Dear colleague,

When both integer fillings of a σ level and a π shell in a Kohn-Sham calculation on Si₂ break the Aufbau rule, and the gap between the levels is continuous in the charge moved, there is a fractional occupation at which the two levels meet. A simple estimate of that occupation assumes that the gap between the levels changes linearly with the charge moved. Below I drop that assumption and work out what changes.

**The model and its conventions**

One electron of a given spin is shared between a σ level and a π shell. Let $x$ be the number of electrons moved from σ to π, with $0\le x\le 1$. The two π components each hold $x/2$, so the density stays axially symmetric and they share one energy. "Integer filling" therefore means an integer population of the shell. The bond length and all other occupations are fixed, there is no thermal smearing, and the orbitals are reconverged at each $x$.

Janak's theorem says that the derivative of the relaxed energy with respect to an occupation is the energy of that level. Hence

$$\frac{dE}{dx}=g(x),\qquad g(x)=\varepsilon_\pi(x)-\varepsilon_\sigma(x).$$

Write $g(0)=D$ and $g(1)=D+U$, and suppose $D<0<D+U$. At $x=0$ the empty π shell lies below the filled σ level. At $x=1$ the empty σ level lies below the occupied π shell. Neither integer filling obeys the Aufbau rule. If the lower level is filled completely after each reconvergence, the electron goes back and forth for ever.

None of this uses a straight line. If $g$ is continuous, it must vanish somewhere between the ends. Since $E$ falls at $x=0$ and rises at $x=1$, it has a minimum inside, and there $\varepsilon_\sigma=\varepsilon_\pi$.

**Where the straight line enters**

It enters when we ask where the minimum is and how deep it lies. Setting $g(x)=D+Ux$ gives

$$x_0=-\frac{D}{U},\qquad G_0=E(0)-E(x_0)=\frac{D^2}{2U}.$$

With frozen orbitals the density is linear in $x$, so the Hartree potential is too, and its contribution to the gap is a straight line. Two things can bend that line: orbitals that relax as $x$ changes, and an exchange-correlation potential that is not linear in the density.

**The first correction**

Keep the two end values and write

$$g(x)=D+Ux-r(x),\qquad r(0)=r(1)=0.$$

Treat $r$ as small and put the crossing at $x_0+\delta$. To first order, $U\delta=r(x_0)$. The energy is the straight-line energy minus $\int_0^x r(t)\,dt$. Because the straight-line energy is stationary at $x_0$, the shift $\delta$ changes it only at second order. The gain therefore increases by $\int_0^{x_0}r(t)\,dt$.

The lowest polynomial that vanishes at both ends is $r(x)=4s\,x(1-x)$. Here $s$ is the sag at the midpoint, which one extra calculation at half transfer supplies:

$$s=\frac{g(0)+g(1)}{2}-g(\tfrac12).$$

With this form,

$$x_*\approx x_0+\frac{4s}{U}\,x_0(1-x_0),\qquad
G\approx\frac{D^2}{2U}+\frac{2s}{3}\,x_0^2(3-2x_0).$$

A positive sag moves more charge into the π shell and deepens the minimum. With $\eta=4s/U$, the relative changes are $\eta(1-x_0)$ for the transfer and $\eta(1-\tfrac23x_0)$ for the gain. To first order, the gain is thus the more sensitive of the two in relative terms.

For this quadratic gap the crossing can also be found without expanding. The condition $g=0$ becomes $x-x_0=\eta\,x(1-x)$. If $|\eta|<1$, the gap rises throughout the interval, so there is one crossing and one minimum:

$$x_*=\frac{2x_0}{1-\eta+\sqrt{(1-\eta)^2+4\eta x_0}}.$$

**How large it is in the Si₂ model**

I take three assumed gaps: $g(0)$ = −0.20 eV, $g(\tfrac12)$ = 0.03 eV and $g(1)$ = 0.30 eV. The numbers that follow belong to this model and are not measured or computed properties of the molecule.

The end values give $U$ = 0.500 eV. The straight line predicts a midpoint gap of 50 meV, so the sag is $s$ = 20 meV and $\eta$ = 0.160. The results are:

| Quantity | Straight line | First correction | Full quadratic gap |
|---|---|---|---|
| Electrons moved, $x_*$ | 0.400 | 0.438 | 0.439 |
| Gain over $x=0$ (meV) | 40 | 44.7 | 45.1 |
| $E(1)-E(0)$ (meV) | 50 | 36.7 | 36.7 |

The first correction raises the transfer by 9.60 % and the gain by 11.7 %.

The last row compares the two integer configurations. Integrating the gap from 0 to 1 gives

$$E(1)-E(0)=D+\frac U2-\frac{2s}{3}=\frac{g(0)+4g(\tfrac12)+g(1)}{6},$$

which is Simpson's rule. This result is linear in $s$, so the last two columns agree. The sag lowers the splitting by 26.7 % of its straight-line value, a larger relative change than in either of the other rows. The reason is that $D$ and $U/2$ have opposite signs and partly cancel, while the sag term remains.

**A check on which slope you use**

The $U$ above is the slope of the chord joining the two integer fillings. If you instead obtain a slope from a small transfer near $x=0$, you measure $U-4s$, and the straight-line estimate becomes $-D/(U-4s)$. For $0<4s<U$ the quadratic gap curves upwards: it lies below its chord and above its tangent at $x=0$. The two estimates then bracket the crossing. In the model the chord gives 0.400, the tangent gives 0.476, and the crossing lies at 0.439.

On which side of the crossing does each straight-line estimate fall? The plot shows the quadratic gap through the three assumed values, −0.20 eV, 0.03 eV and 0.30 eV, together with its chord and its tangent at $x=0$. As $x$ increases, the chord reaches zero first, then the quadratic gap, and last the tangent, so the chord puts the crossing too early and the tangent too late.

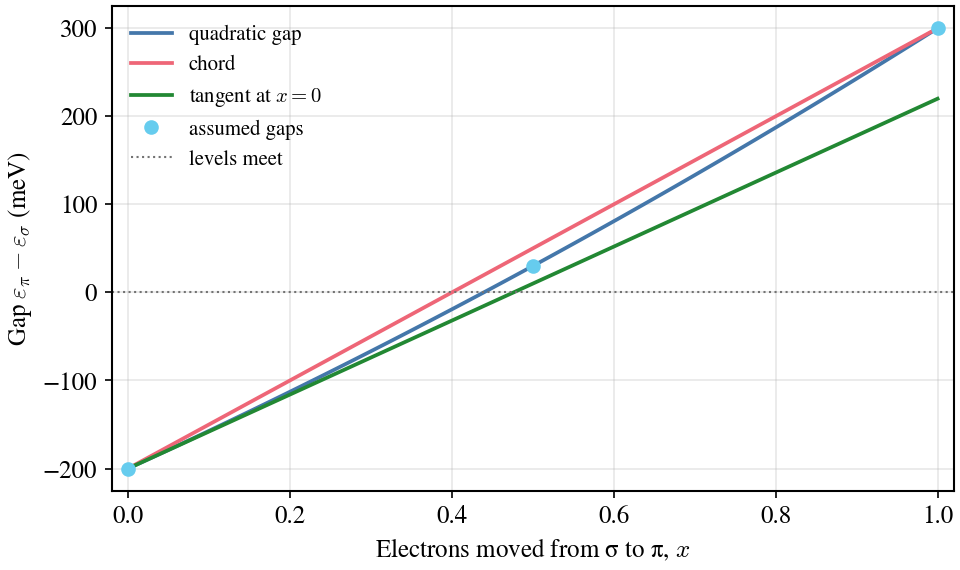

So please send me three gaps, at no transfer, half transfer and full transfer, each with the orbitals converged at fixed occupations. The two end gaps tell us whether the integer fillings fail. The middle one gives the sag, and with it the corrected occupation. A fourth run at that occupation tests the quadratic form: the gap left there, divided by the local slope $U-4s+8sx$, estimates the remaining error in $x$.

With best regards